# Appendix: Specular transmission loss from unresolved haze

## Problem

A clear area of a photomask carries ammonium sulfate haze. The mask is illuminated at normal incidence by a plane wave of vacuum wavelength $\lambda$ = 193 nm. The crystals are modelled as opaque discs in the mask plane, with an assumed common radius $a$ = 100 nm. Their centres are independently and uniformly distributed, and discs may overlap. The covered fraction of the area, with overlaps counted once, is $f$ = 1 percent.

The projection lens has wafer-side numerical aperture $\mathrm{NA}$ = 0.75 in air and reduces the mask pattern by the factor $M$ = 4. The same clear area without haze receives a wafer dose $D_0$ = 300 J/m².

Find:

1. the undiffracted intensity relative to the clean area, and its loss;
2. the parts of this loss that are blocked and diffracted;
3. the mean wafer dose, including the diffracted light that the lens collects;
4. the coverage at which the specular loss is 1 percent.

**Premises and conventions.** The field is scalar. In the thin-mask approximation the field just behind the mask is the incident field times a local transmission $t(\mathbf r)$, with $t=0$ on a crystal and $t=1$ elsewhere. Intensities are divided by those of the clean area, so the transmission of the glass and the change of scale between mask and wafer cancel. The lens is free of aberrations and passes every plane-wave component inside its pupil with equal weight. The clear area is taken to be large without limit compared with a crystal. "Specular" and "undiffracted" both denote the component that keeps the direction of the incident wave. "Blocked" light is light that is absorbed or reflected by the crystals.

A crystal is called unresolved here if its diameter is smaller than $\lambda M/(2\,\mathrm{NA})$. This length is 515 nm, and the diameter is 200 nm, so the crystals are unresolved.

## Solution

### 1. Undiffracted intensity

Let $n$ be the number of crystal centres per unit area. A point is uncovered if no centre lies within the distance $a$ of it. For independently placed centres the number in a given region follows a Poisson distribution, so the probability of an uncovered point is

$$
1-f=e^{-N},\qquad N=n\pi a^2 .
$$

The given coverage therefore corresponds to $N$ = 0.0101 and $n=N/(\pi a^2)$ = 3.20 × 10⁷ cm⁻².

The amplitude of the undiffracted wave from an area $A$ is the spatial average of the transmission,

$$
\bar t_A=\frac1A\int_A t(\mathbf r)\,d^2r .
$$

Since $t$ is 1 with probability $1-f$ and 0 otherwise, the ensemble mean of $\bar t_A$ is $1-f$. To find its fluctuation, consider two points a distance $r$ apart. Both are uncovered if no centre lies in the union of two discs of radius $a$ around them. The area of this union is $2\pi a^2-O(r)$, where $O(r)$ is the overlap area of the two discs. The covariance of the transmission is thus

$$
C(r)=e^{-2N+nO(r)}-e^{-2N}=(1-f)^2\left[e^{nO(r)}-1\right].
$$

It vanishes for $r>2a$, and at $r=0$ it has its largest value,

$$
C(0)=(1-f)^2\left[\frac{1}{1-f}-1\right]=f(1-f).
$$

The variance of $\bar t_A$ is the double average of $C$ over the area. It is at most $4\pi a^2 f(1-f)/A$, which tends to zero as $A$ grows. The undiffracted amplitude consequently tends to $1-f$, and the undiffracted intensity is its square:

$$
\boxed{T_s=(1-f)^2}
$$

The specular loss is

$$
L=1-T_s=2f-f^2 ,
$$

which is $2f$ to first order in $f$.

With $f$ = 1 percent, $T_s$ = 98.01 percent and $L$ = 1.99 percent. The first-order estimate $2f$ gives 2 percent. In terms of dose, the undiffracted part is $D_0T_s$ = 294.03 J/m², and the specular loss is $D_0L$ = 5.97 J/m².

The same result can be written with the crystal density:

$$
T_s=e^{-2n\pi a^2}.
$$

Each crystal thus removes light from the specular wave with an effective cross-section $2\pi a^2$, twice its geometric area. For the assumed radius this cross-section is 6.28 × 10⁴ nm².

### 2. Blocked and diffracted parts

The mean squared field behind the mask, relative to the clean area, is the mean of $t^2$. Because $t$ takes the values 0 and 1, $t^2=t$ and this mean is $1-f$. The blocked part is therefore $f$. Subtracting the specular part from what remains gives the diffracted part:

$$
(1-f)-(1-f)^2=f(1-f)=C(0).
$$

The complete budget is

$$
1=\underbrace{(1-f)^2}_{\text{specular}}+\underbrace{f(1-f)}_{\text{diffracted}}+\underbrace{f}_{\text{blocked}} .
$$

The specular loss is the sum of the last two terms. Of this loss, the blocked fraction is $1/(2-f)$ and the diffracted fraction is $(1-f)/(2-f)$. Both tend to one half as $f\to0$. Here they are 50.25 percent and 49.75 percent.

In dose units the blocked part is $D_0f$ = 3.00 J/m², and the diffracted part is $D_0f(1-f)$ = 2.97 J/m².

This budget counts squared amplitude in the plane behind the mask.  The spectrum derived next shows how much of the diffracted part falls outside the propagating range for the assumed radius.

### 3. Light collected by the lens

Let $q$ be the transverse wavenumber of a plane-wave component behind the mask. The mask-side numerical aperture is $\mathrm{NA}/M$, so the lens accepts components with

$$
q<Q=\frac{2\pi\,\mathrm{NA}}{\lambda M}.
$$

The diffracted part is distributed over $q$ according to the Fourier transform of $C(r)$. To first order in $nO(r)$,

$$
C(r)\simeq(1-f)^2\,nO(r).
$$

The overlap area $O(r)$ is the autocorrelation of one disc. Its Fourier transform is therefore the square of the disc transform

$$
D(q)=2\pi\int_0^a J_0(qr)\,r\,dr=2\pi a^2\,\frac{J_1(qa)}{qa}.
$$

The fraction of the diffracted part with transverse wavenumber below $Q$ is

$$
\eta=\frac{\int_0^Q D(q)^2q\,dq}{\int_0^\infty D(q)^2q\,dq}
=\frac{\int_0^x J_1(u)^2\,du/u}{\int_0^\infty J_1(u)^2\,du/u},
\qquad x=Qa .
$$

The derivatives $J_0'=-J_1$ and $J_1'=J_0-J_1/u$ give

$$
\frac{d}{du}\left[J_0(u)^2+J_1(u)^2\right]=-\frac{2J_1(u)^2}{u}.
$$

The bracket is 1 at $u=0$ and tends to 0 at infinity. Hence the integral in the denominator is $1/2$, and

$$
\eta=1-J_0(x)^2-J_1(x)^2 .
$$

For the present data,

$x$ = 2π × 0.75 × (100 nm) / (4 × 193 nm) = 0.610,

and $\eta$ = 8.89 percent. The lens collects less than a tenth of the diffracted part.

The error of the first-order covariance can be bounded. The expansion of $e^{nO}-1$ contains positive multiples of powers of $O$. Each power has a non-negative spectrum, because a product in space becomes a convolution of non-negative spectra. At $r=0$ the linear term contributes the fraction $N/(e^N-1)$ of the whole. The collected fraction can therefore differ from $\eta$ by at most

$$
1-\frac{N}{e^N-1},
$$

which is 0.502 percentage points. The corresponding bound on the dose is 0.015 J/m².

At the wafer, the field has mean amplitude $1-f$ and variance $\eta f(1-f)$. The mean intensity is the squared mean plus the variance:

$$
\frac{\langle D\rangle}{D_0}=(1-f)^2+\eta f(1-f).
$$

This gives $\langle D\rangle$ = 294.3 J/m², a mean dose loss of 1.90 percent. The mean dose loss approaches the specular loss $L$ as $\eta\to0$. The specular loss itself does not depend on $\eta$.

The same spectral formula gives the diffracted share beyond the propagation limit $k=2\pi/\lambda$. Components with $q>k$ are evanescent and carry no power to the far field. Their share of the diffracted part is

$$
J_0(ka)^2+J_1(ka)^2 .
$$

With $ka$ = 3.26, this is 16.9 percent. The share tends to zero as $ka\to\infty$. Since $x=ka\,\mathrm{NA}/M$, a large $ka$ and a small collected fraction are compatible if $\mathrm{NA}/M$ is sufficiently small. In that joint limit, half of the small specular loss is blocked and half is diffracted outside the pupil as propagating light.

The plot below shows the collected ($q<Q$), propagating but uncollected ($Q<q<k$) and evanescent ($q>k$) shares of the diffracted part against the crystal radius, from the first-order covariance, with $\lambda$ = 193 nm, $\mathrm{NA}$ = 0.75 and $M$ = 4 held fixed. As the radius grows, the evanescent share falls and the collected share rises. At the assumed radius the largest share, 74.2 percent, propagates outside the pupil.

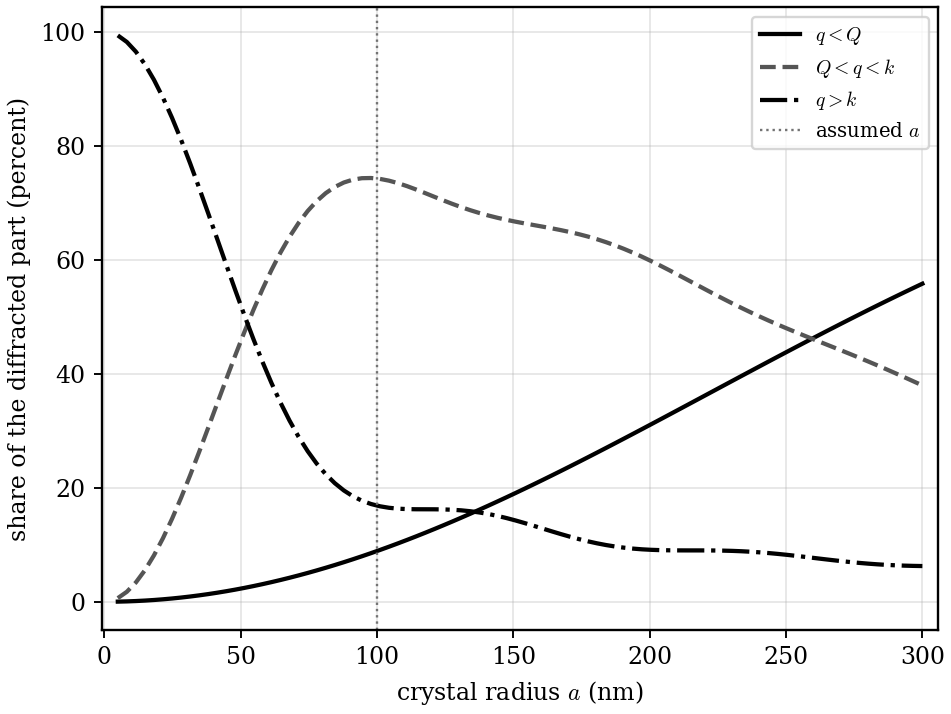

For the assumed crystal radius, the squared-amplitude budget, expressed as equivalent wafer dose, is:

| Part | Expression | Equivalent dose (J/m²) |
|---|---|---:|
| Specular | $D_0(1-f)^2$ | 294.03 |
| Diffracted, $q<Q$ | $D_0\eta f(1-f)$ | 0.26 |
| Diffracted, $Q<q<k$ | remainder of the diffracted part | 2.20 |
| Evanescent, $q>k$ | $D_0[J_0(ka)^2+J_1(ka)^2]f(1-f)$ | 0.50 |
| Blocked | $D_0f$ | 3.00 |

The first two rows add up to the mean wafer dose.

### 4. Coverage for a prescribed specular loss

Solving $L=1-(1-f)^2$ for the root between 0 and 1 gives

$$
f=1-\sqrt{1-L}.
$$

For $L$ = 1 percent, the coverage is $f$ = 0.501 percent. Equating the specular loss with the covered area would instead give $f=L$ = 1 percent. That estimate omits the light which passes between the crystals but is diffracted out of the specular direction.

## Results

- The undiffracted intensity is 98.01 percent of its clean value, a specular loss of 1.99 percent.
- Blocking accounts for 1 percent of the clean intensity, and diffraction for 0.990 percent in the squared-amplitude budget.
- With the assumed crystal radius, the mean wafer dose is 294.3 J/m².
- A specular loss of 1 percent corresponds to a coverage of 0.501 percent.